# How do I trace the soot boundary of a C–H–O gas, and where does a CO–hydrogen feed cross it?

I pass a mixture of CO and hydrogen over a heated solid at 700 K and 10 bar, and I want to know when carbon deposits at equilibrium. Solving the complete equilibrium for each feed gives me single points. Is there a way to write the whole boundary as a curve with one parameter? And what does it say about feeds with two or three H₂ per CO?

---

# Answer

Yes. Take the oxygen potential as the parameter. At unit carbon activity the total pressure then becomes a quadratic equation for the hydrogen pressure, and its positive root gives the elemental ratios C:H:O. The seven problems below build the curve and apply it to your feeds.

**Premises and conventions.** The gas is an ideal mixture of H₂, CO, CO₂, H₂O and CH₄. "Soot" means graphite, a pure solid whose activity $a_C$ is set to 1 at every pressure. The standard pressure is $p_0=1$ bar, and

$$u=\sqrt{p_{O_2}/p_0},\qquad h=p_{H_2}/p_0,\qquad \Pi=P/p_0 .$$

The constants $K_1$ to $K_4$ belong to the formation of one mole of CO, CO₂, H₂O and CH₄ from graphite, O₂ and H₂. Each is $K_i=\exp(-\Delta_fG_i^\circ/RT)$.

## Problem 1: The pressure balance

*Express all partial pressures through $u$ and $h$ for a gas in equilibrium with graphite, and write the condition for a total pressure $P$.*

**Solution.** The four formation reactions are

- C + ½ O₂ → CO
- C + O₂ → CO₂
- H₂ + ½ O₂ → H₂O
- C + 2 H₂ → CH₄

With $a_C=1$ their mass-action laws read

$$\frac{p_{CO}}{p_0}=K_1u,\quad \frac{p_{CO_2}}{p_0}=K_2u^2,\quad \frac{p_{H_2O}}{p_0}=K_3uh,\quad \frac{p_{CH_4}}{p_0}=K_4h^2 .$$

Adding $h$ for hydrogen itself and collecting powers of $h$ gives

$$\boxed{K_4h^2+(1+K_3u)\,h+K_1u+K_2u^2=\Pi}\tag{1}$$

Free O₂ is not among the five species, so $u$ serves as a measure of the oxygen potential. Counting free O₂ as well would add $u^2$ to the left side, which is the fraction $1/K_2$ of the CO₂ term. Problem 7 evaluates this fraction.

## Problem 2: The positive root

*Solve (1) for $h$ and find the range of $u$.*

**Solution.** Put $B=1+K_3u$ and $Q=\Pi-K_1u-K_2u^2$. Then $K_4h^2+Bh-Q=0$. The product of the two roots is $-Q/K_4$, so for $Q>0$ one root is positive and the other negative. The positive one is

$$h(u)=\frac{-B+\sqrt{B^2+4K_4Q}}{2K_4}=\frac{2Q}{B+\sqrt{B^2+4K_4Q}}.\tag{2}$$

The second form follows on multiplying numerator and denominator by $B+\sqrt{B^2+4K_4Q}$. It avoids the difference of two nearly equal numbers when $Q$ is small.

The root reaches zero when $Q=0$, that is, at

$$u_m=\frac{2\Pi}{K_1+\sqrt{K_1^2+4K_2\Pi}} .$$

The curve therefore runs over $0\le u\le u_m$. At $u=0$ the gas contains H₂ and CH₄. At $u=u_m$ it contains CO and CO₂. Since the left side of (1) increases with both $u$ and $h$, a rise of $u$ at fixed $\Pi$ requires a fall of $h$.

## Problem 3: From pressures to C:H:O

*Find the elemental ratios along the curve. Show that each ratio H:O occurs at one point.*

**Solution.** Weight each partial pressure with the number of atoms in its molecule:

$$\begin{aligned}
N_C&=K_1u+K_2u^2+K_4h^2,\\
N_H&=2h+2K_3uh+4K_4h^2,\\
N_O&=K_1u+2K_2u^2+K_3uh.
\end{aligned}\tag{3}$$

In an ideal gas of volume $V$ the amount of element E is $N_E\,p_0V/RT$. The common factor cancels, so C:H:O $=N_C:N_H:N_O$. Together, (2) and (3) are the parametric soot boundary.

The curve also has a simple slope. Differentiating (1) at constant $T$ and $P$ gives

$$(1+K_3u+2K_4h)\,dh+(K_1+2K_2u+K_3h)\,du=0 .$$

The first bracket times $h$ is $N_H/2$, and the second times $u$ is $N_O$. Hence

$$\frac{d\ln h}{d\ln u}=-\frac{2N_O}{N_H}.\tag{4}$$

This is the Gibbs–Duhem relation at fixed carbon activity.

For the uniqueness of H:O, split the ratio into two parts:

$$\frac{N_H}{N_O}=\frac{2+4K_4h}{K_1u/h+2K_2u^2/h+K_3u}+\frac{2K_3}{K_1/h+2K_2u/h+K_3}.$$

As $u$ rises, $h$ falls. The first numerator then falls while both denominators rise, so $N_H/N_O$ decreases strictly. It goes to infinity for $u\to0$ and to zero for $u\to u_m$. Each positive ratio H:O therefore fixes one value of $u$, and with it one ratio C:O on the boundary.

## Problem 4: Which side deposits carbon?

*A feed contains $b_C$, $b_H$ and $b_O$ moles of atoms, with $b_H$ and $b_O$ positive. How much graphite is present at equilibrium?*

**Solution.** Suppose graphite is present. The gas then lies on the boundary. Graphite holds neither H nor O, so the gas keeps the feed's ratio H:O, and by Problem 3 this fixes $u$. The gas holds $b_O N_C/N_O$ moles of carbon, and the remainder is solid:

$$d=b_C-b_O\,\frac{N_C}{N_O}.\tag{5}$$

If $d<0$, the assumption contradicts itself and no graphite is present.

If $d>0$, the state satisfies all element balances and all mass-action laws with positive amounts. The Gibbs energy of an ideal gas mixture plus a pure solid is a convex function of the amounts at fixed $T$ and $P$, so this stationary state is a minimum. Any second minimum would need gas amounts proportional to the first, and the hydrogen balance makes the two equal. The deposit is thus $d$.

In the C:H:O triangle, carbon deposits from feeds on the carbon-rich side of the curve. Deposition moves the gas along the straight line away from the C corner until it meets the curve.

## Problem 5: Where a CO–H₂ feed crosses the boundary

*The feed is CO + $x$ H₂. Find the ratio $x_c$ at which its deposit vanishes.*

**Solution.** Here $b_C=b_O$ and $b_H=2x\,b_O$. The point on the curve follows from $N_H/N_O=2x$, and by (5) the deposited fraction of the carbon is

$$\varphi=1-\frac{N_C}{N_O}=\frac{K_2u^2+K_3uh-K_4h^2}{N_O}.\tag{6}$$

CO drops out of the numerator because it carries C and O in equal numbers. Setting the numerator to zero and writing $r=h/u$ gives $K_4r^2=K_3r+K_2$, with the positive root

$$r=\frac{K_3+\sqrt{K_3^2+4K_2K_4}}{2K_4}.\tag{7}$$

This ratio does not contain the pressure. The pressure enters through (1). With $h=ru$ and $K_4r^2+K_3r+K_2=2K_4r^2$ the balance becomes

$$2K_4r^2u_c^2+(K_1+r)u_c=\Pi,\tag{8}$$

$$u_c=\frac{2\Pi}{K_1+r+\sqrt{(K_1+r)^2+8K_4r^2\Pi}} .$$

At the crossing $N_C=N_O$, so $x_c=N_H/(2N_C)$. Dividing numerator and denominator by $u_c$ yields

$$\boxed{x_c=\frac{r+(K_3r+2K_4r^2)\,u_c}{K_1+(K_2+K_4r^2)\,u_c}}\tag{9}$$

The direction follows from Problem 3. A smaller $x$ means a smaller H:O, hence a larger $u$ and a smaller $h/u$. The numerator of (6) is then positive. Feeds with $x<x_c$ deposit carbon, and feeds with $x>x_c$ do not.

Relation (4) gives a second way to locate the point for a feed $x$. The condition $N_H/N_O=2x$ is the same as $d\ln u+x\,d\ln h=0$. The equilibrium with graphite therefore lies where $u\,h^x$ is stationary along the curve. Its logarithm has the slope $1-2xN_O/N_H$ with respect to $\ln u$. This slope changes from positive to negative as $u$ rises, so the point is the maximum.

## Problem 6: The effect of pressure

*How does $x_c$ change with pressure at fixed temperature? At what pressure does a feed with three H₂ per CO reach the boundary?*

**Solution.** By (8), $u_c$ rises with $\Pi$. Differentiating (9) with respect to $u_c$ at constant $r$ gives

$$\frac{dx_c}{du_c}=\frac{r\left[K_1(K_3+2K_4r)-K_2-K_4r^2\right]}{\left[K_1+(K_2+K_4r^2)u_c\right]^2}.$$

Hence compression lowers the hydrogen requirement if

$$K_1(K_3+2K_4r)<K_2+K_4r^2.\tag{10}$$

The low-pressure limit of (9) is $r/K_1$. In the high-pressure limit the terms with $u_c$ remain, and $K_4r^2=K_3r+K_2$ turns their ratio into

$$x_\infty=\frac{2K_2+3K_3r}{2K_2+K_3r}.\tag{11}$$

This lies between 1 and 3. If (10) holds, a feed with $x<x_\infty$ deposits carbon at every pressure.

For $x=3$, set (9) equal to 3 and collect the terms in $u_c$:

$$r-3K_1=(3K_2+K_4r^2-K_3r)\,u_c=4K_2u_c .$$

The second step uses $K_4r^2-K_3r=K_2$. So for $r>3K_1$ the feed crosses the boundary at

$$u_3=\frac{r-3K_1}{4K_2},\qquad \frac{P_3}{p_0}=2K_4r^2u_3^2+(K_1+r)u_3.\tag{12}$$

Under condition (10) this feed is free of soot above $P_3$ and deposits carbon below it.

## Problem 7: Your gas at 700 K and 10 bar

*Evaluate the boundary, the critical feed ratio and the fate of feeds with $x=2$ and $x=3$.*

**Solution.** I use a model gas with assumed, rounded standard Gibbs energies of formation at this temperature. The numbers below are therefore results of the model.

| Species | Assumed $\Delta_fG^\circ$ (kJ/mol) | Constant | Value |
|---|---:|---|---:|
| CO | −174 | $K_1$ | 9.63 × 10¹² |
| CO₂ | −395 | $K_2$ | 2.98 × 10²⁹ |
| H₂O | −209 | $K_3$ | 3.94 × 10¹⁵ |
| CH₄ | −13 | $K_4$ | 9.33 |

The fraction $1/K_2$ from Problem 1 is 3.35 × 10⁻³⁰. Free O₂ at this level changes none of the digits printed here.

**The curve.** The upper end of the parameter is $u_m$ = 5.77 × 10⁻¹⁵. Four points from (2) and (3), with the atomic fractions of the elements in the gas, are:

| $u/u_m$ | $h$ | C | H | O |
|---|---:|---:|---:|---:|
| 1/8 | 0.841 | 0.160 | 0.776 | 0.064 |
| 1/4 | 0.706 | 0.137 | 0.726 | 0.137 |
| 1/2 | 0.451 | 0.132 | 0.563 | 0.304 |
| 3/4 | 0.217 | 0.198 | 0.314 | 0.488 |

**The critical feed.** Equation (7) gives $r$ = 4.88 × 10¹⁴, and (8) gives $u_c$ = 1.45 × 10⁻¹⁵. From (9),

$x_c$ = **2.65 H₂ per CO**.

**Two H₂ per CO.** This feed lies below $x_c$, so it deposits carbon. Solving $N_H/N_O=4$ along the curve gives $u$ = 1.79 × 10⁻¹⁵ and $h$ = 0.643. By (6), 25.1 % of the carbon fed as CO ends as graphite. To reach the boundary at the same temperature and pressure, add 0.653 mol of H₂ per mole of CO.

The equilibrium gases at the critical ratio and above the deposit from the 2:1 feed compare as follows:

| Partial pressure (bar) | Feed at $x_c$ | Feed with $x=2$ |
|---|---:|---:|
| H₂ | 0.705 | 0.643 |
| CO | 0.0139 | 0.0172 |
| CO₂ | 0.624 | 0.952 |
| H₂O | 4.02 | 4.53 |
| CH₄ | 4.64 | 3.86 |

Each column adds up to the total pressure, apart from rounding. In the first column, CH₄ equals the sum of H₂O and CO₂, as the zero of (6) demands.

**Can pressure help the 2:1 feed?** Condition (10) holds for these constants, so compression lowers $x_c$. Its high-pressure limit from (11) is $x_\infty$ = 2.53, which is still above 2. In this model the 2:1 feed deposits carbon at 700 K whatever the pressure. More hydrogen per CO removes the deposit at 10 bar, whereas a change of pressure alone does not.

**Three H₂ per CO.** This feed lies above $x_c$ and forms no graphite at equilibrium at 10 bar. Equation (12) places its crossing at $P_3$ = 0.847 bar. At 700 K it stays free of soot as long as the total pressure exceeds this value.

The soot boundary $x_c$ falls as the total pressure rises, crosses the line of the 3:1 feed at $P_3$ and levels off towards $x_\infty$, above the line of the 2:1 feed. Plotted is (9) with $u_c$ from (8) against $P$, at a fixed temperature of 700 K. Feeds below the curve deposit carbon, and feeds above it do not.

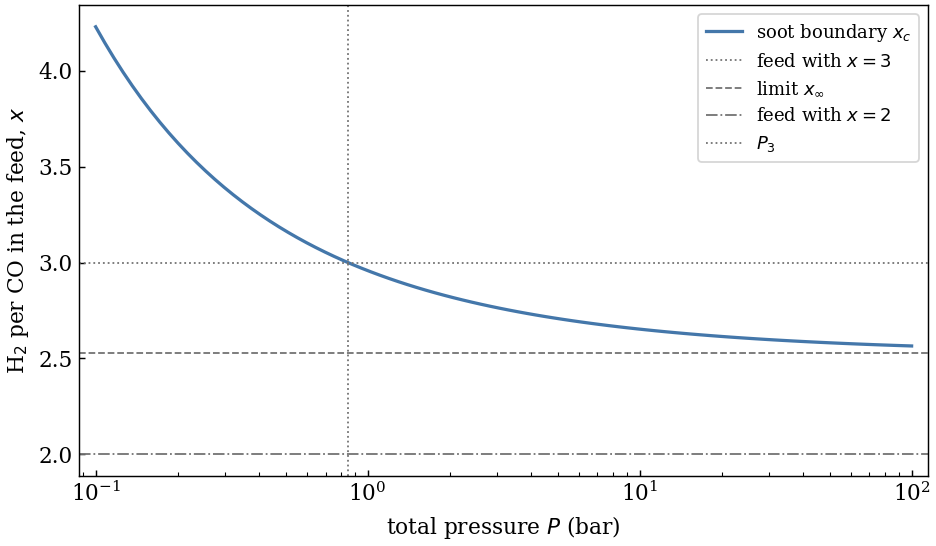

So for your two feeds at 700 K and 10 bar, the model predicts soot from the 2:1 mixture and none from the 3:1 mixture, with the boundary at 2.65 H₂ per CO.